# Eddy loss of a slotted ground shield

A ground shield under an integrated transformer sits in a magnetic field normal to its plane, and this field drives eddy currents. Let $P_\text{solid}$ be the eddy loss of an uncut circular sheet of radius $a$. Let $P_\text{strips}$ be the loss after the sheet has been cut into parallel insulated strips of width $s$. For weak eddy currents and $s\ll a$,

$$F\equiv\frac{P_\text{strips}}{P_\text{solid}}=\frac{2s^2}{3a^2}.$$

$F$ is the fraction of the loss that remains.

## Model and conventions

- The applied field is uniform and normal to the sheet, $B\,e^{\mathrm i\omega t}$, with real peak amplitude $B$. Losses are averages over a period.
- The sheet is thin and has a uniform sheet resistance $R_s$. The surface current density $\mathbf K$ obeys $\mathbf E=R_s\mathbf K$.
- The eddy currents are weak: their own magnetic field is neglected beside $B$, in the solid sheet and in the strips.
- The cuts have zero width and carry no current, capacitive current included. The ground connection closes no loop between strips.

The averaged loss is

$$P=\frac{1}{2R_s}\int|\mathbf E|^2\,dA .$$

## Route 1: Faraday's law and local Joule heat

**Solid sheet.** By circular symmetry the current flows in circles. Faraday's law on a circle of radius $r$ gives $2\pi r\,E_\varphi=-\mathrm i\omega B\,\pi r^2$, so $|E_\varphi|=\omega Br/2$. Hence

$$P_\text{solid}=\frac{1}{2R_s}\int_0^a\frac{\omega^2B^2r^2}{4}\,2\pi r\,dr=\frac{\pi\omega^2B^2a^4}{16R_s}.$$

**One strip.** Let the strip run along $y$, with $x$ measured from its midline. Away from the ends the current flows along $y$ and depends on $x$ alone. Faraday's law becomes

$$\frac{dE_y}{dx}=-\mathrm i\omega B,\qquad E_y=-\mathrm i\omega Bx+C .$$

No current leaves the strip at its ends, so the net current through any cross-section is zero:

$$\int_{-s/2}^{s/2}E_y\,dx=Cs=0 .$$

Thus $C=0$ and $|E_y|=\omega B|x|$. The loss per unit area, averaged over the width, is

$$p=\frac{\omega^2B^2}{2R_s}\,\frac1s\int_{-s/2}^{s/2}x^2\,dx=\frac{\omega^2B^2s^2}{24R_s}.$$

**All strips.** Together the strips cover the area $\pi a^2$. With the regions where the current turns round at the strip ends left out of account,

$$P_\text{strips}=\pi a^2p=\frac{\pi\omega^2B^2a^2s^2}{24R_s}.$$

Division by $P_\text{solid}$ gives

$$F=\frac{16}{24}\,\frac{s^2}{a^2}=\frac{2s^2}{3a^2}.$$

## Route 2: stream function, eigenmodes and bounds

**Reduction to one number per shape.** Charge conservation allows a stream function $\psi$ with $K_x=\partial_y\psi$ and $K_y=-\partial_x\psi$. Faraday's law then reads $R_s\nabla^2\psi=\mathrm i\omega B$. No current crosses the edge of a piece, so $\psi$ is constant along it, and the constant can be set to zero. Write $\psi=-(\mathrm i\omega B/R_s)\,u$, where

$$-\nabla^2u=1\ \text{ inside},\qquad u=0\ \text{ on the edge}.$$

Green's identity gives $\int|\nabla u|^2dA=\int u\,dA$, and therefore

$$P=\frac{\omega^2B^2}{2R_s}\,T,\qquad T=\int u\,dA .$$

$F$ is the sum of $T$ over the strips divided by $T$ of the disc. Let $\phi_k$ be the normalised modes of $-\nabla^2\phi_k=\lambda_k\phi_k$ with $\phi_k=0$ on the edge. Expansion of $u$ in these modes gives

$$T=\sum_k\frac{1}{\lambda_k}\left(\int\phi_k\,dA\right)^2 .$$

**Disc.** Modes that vary with angle integrate to zero. The others are proportional to $J_0(j_nr/a)$, where $j_n$ is the $n$th positive zero of $J_0$, and $\lambda_n=j_n^2/a^2$. From

$$\int J_0\,dA=\frac{2\pi a^2J_1(j_n)}{j_n},\qquad \int J_0^2\,dA=\pi a^2J_1(j_n)^2$$

it follows that

$$T_\text{disc}=4\pi a^4\sum_n\frac{1}{j_n^4}.$$

The product $J_0(z)=\prod_n(1-z^2/j_n^2)$ is compared with the series $1-z^2/4+z^4/64-\dots$. This gives $\sum_n j_n^{-2}=1/4$ and $\sum_{n<m}j_n^{-2}j_m^{-2}=1/64$, so

$$\sum_n\frac1{j_n^4}=\frac1{16}-\frac2{64}=\frac1{32},\qquad T_\text{disc}=\frac{\pi a^4}{8}.$$

**Rectangle of width $s$ and length $L$.** The modes are products of sines with indices $m,n$. Those with both indices odd have a nonzero integral:

$$T(L)=\sum_{m,n\ \text{odd}}\frac{64\,sL}{\pi^6m^2n^2\,(m^2/s^2+n^2/L^2)} .$$

Partial fractions in $n^2$, with $\sum_{n\,\text{odd}}n^{-2}=\pi^2/8$ and $\sum_{n\,\text{odd}}(n^2+c^2)^{-1}=\pi\tanh(\pi c/2)/(4c)$ at $c=mL/s$, give the sum over $n$. With $\sum_{m\,\text{odd}}m^{-4}=\pi^4/96$ the result is

$$T(L)=\frac{s^3L}{12}-\frac{16s^4}{\pi^5}\sum_{m\ \text{odd}}\frac{\tanh(m\pi L/2s)}{m^5}.$$

The last sum is positive and at most $\sum_{m\,\text{odd}} m^{-4}=\pi^4/96$. Hence

$$\frac{s^3L}{12}-\frac{s^4}{6\pi}\le T(L)\le\frac{s^3L}{12}.$$

**Strips cut from the disc.** Let $2a/s$ be a whole number. By the maximum principle $u\ge0$, and enlarging a region cannot lower $u$ at any point of it, so $T$ cannot fall. Strip $k$ contains a rectangle as long as its shortest chord $L_k^-$, and lies in one as long as its longest chord $L_k^+$. Its $T$ is therefore bounded by

$$\frac{s^3L_k^-}{12}-\frac{s^4}{6\pi}\le T_k\le\frac{s^3L_k^+}{12}.$$

The sums $\sum_k sL_k^-$ and $\sum_k sL_k^+$ enclose the disc area $\pi a^2$. Across the disc the chord length rises from 0 to $2a$ and falls back to 0, so the two sums differ by at most $4as$. Adding the $2a/s$ strips gives

$$\left|\sum_kT_k-\frac{\pi a^2s^2}{12}\right|\le\frac{as^3}{3}\left(1+\frac1\pi\right).$$

Division by $T_\text{disc}$ yields

$$F=\frac{2s^2}{3a^2}(1+\delta),\qquad|\delta|\le\frac{4(\pi+1)}{\pi^2}\,\frac sa .$$

As $s/a\to0$, $\delta\to0$ and the stated result follows, strip ends included.

## A shield at 28 GHz

Take a model metal-film shield under a transformer at 28 GHz, with assumed radius $a=$ 50 µm, assumed sheet resistance $R_s=$ 500 Ω and assumed peak field $B=$ 0.1 mT.

First test the weak-current premise for the solid sheet. A ring of radius $r$ and width $dr$ carries the current $|K|\,dr=\omega Br\,dr/(2R_s)$ and produces the field $\mu_0|K|\,dr/(2r)$ at the centre. The eddy field there, relative to $B$, is

$$\beta=\int_0^a\frac{\mu_0\omega}{4R_s}\,dr=\frac{\mu_0\omega a}{4R_s}.$$

Here $\beta=$ 0.00553. At $R_s=$ 2.76 Ω this first-order estimate would reach $\beta=1$, which contradicts the premise.

The solid model sheet dissipates 7.60 × 10⁻⁷ W. For three assumed strip widths:

| $s$ (µm) | $F=2s^2/(3a^2)$ | $P_\text{strips}$ (W) | Bound on $\lvert\delta\rvert$ (%) |
|---|---|---|---|
| 0.5 | 6.67 × 10⁻⁵ | 5.06 × 10⁻¹¹ | 1.7 |
| 1 | 2.67 × 10⁻⁴ | 2.03 × 10⁻¹⁰ | 3.4 |
| 2 | 0.00107 | 8.10 × 10⁻¹⁰ | 6.7 |

Halving the strip width divides the leading-order loss by four. The ratio $F$ contains neither $\omega$, $B$ nor $R_s$, provided the premises of the model hold.

The strip width $s$ is varied at fixed radius $a=$ 50 µm, and the leading-order $F$ is plotted between the lower and upper bounds from Route 2, which apply wherever $2a/s$ is a whole number. The remaining loss grows as the square of the width, and the bounds close in on the leading-order curve as the strips become narrower.

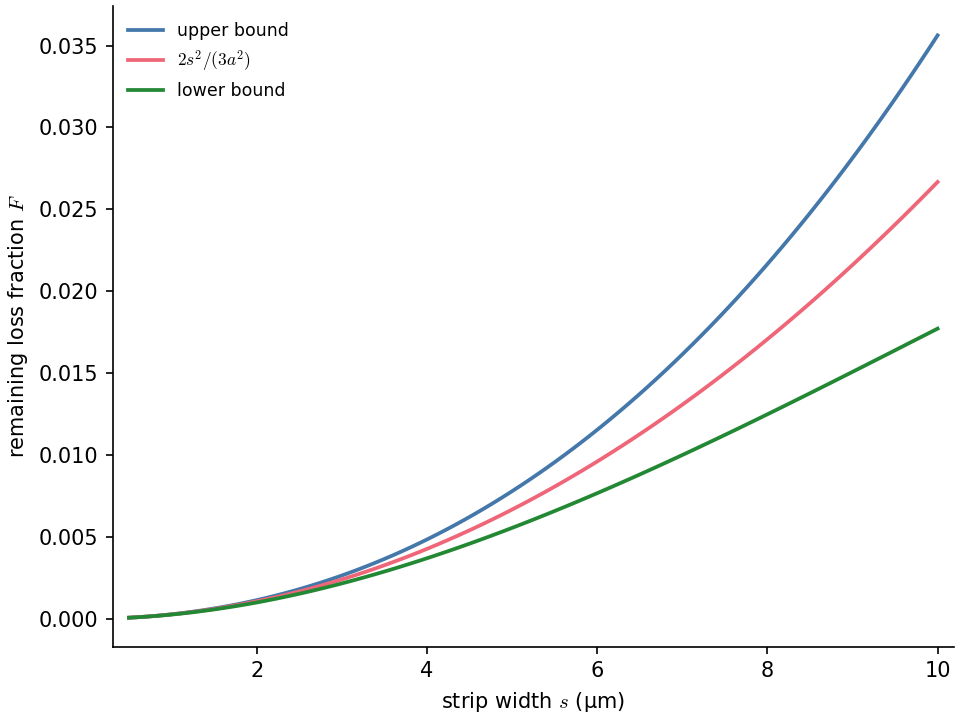

## What each route assumes

Both routes use the model stated at the start: a uniform normal field, a uniform thin sheet, weak eddy currents and perfectly insulating cuts of zero width.

**Route 1** also assumes that the current runs parallel to the strip over nearly all of its area. It takes the share of the loss from the turning regions at the ends to vanish as $s/a\to0$, without proving it.

**Route 2** makes no assumption about the direction of the current in a strip. It uses the completeness of the eigenmodes, the product formula for $J_0$ and the maximum principle. Its bound on $\delta$ is derived for a whole number of equal-width strips across the diameter, and it proves the end assumption of Route 1 for that case.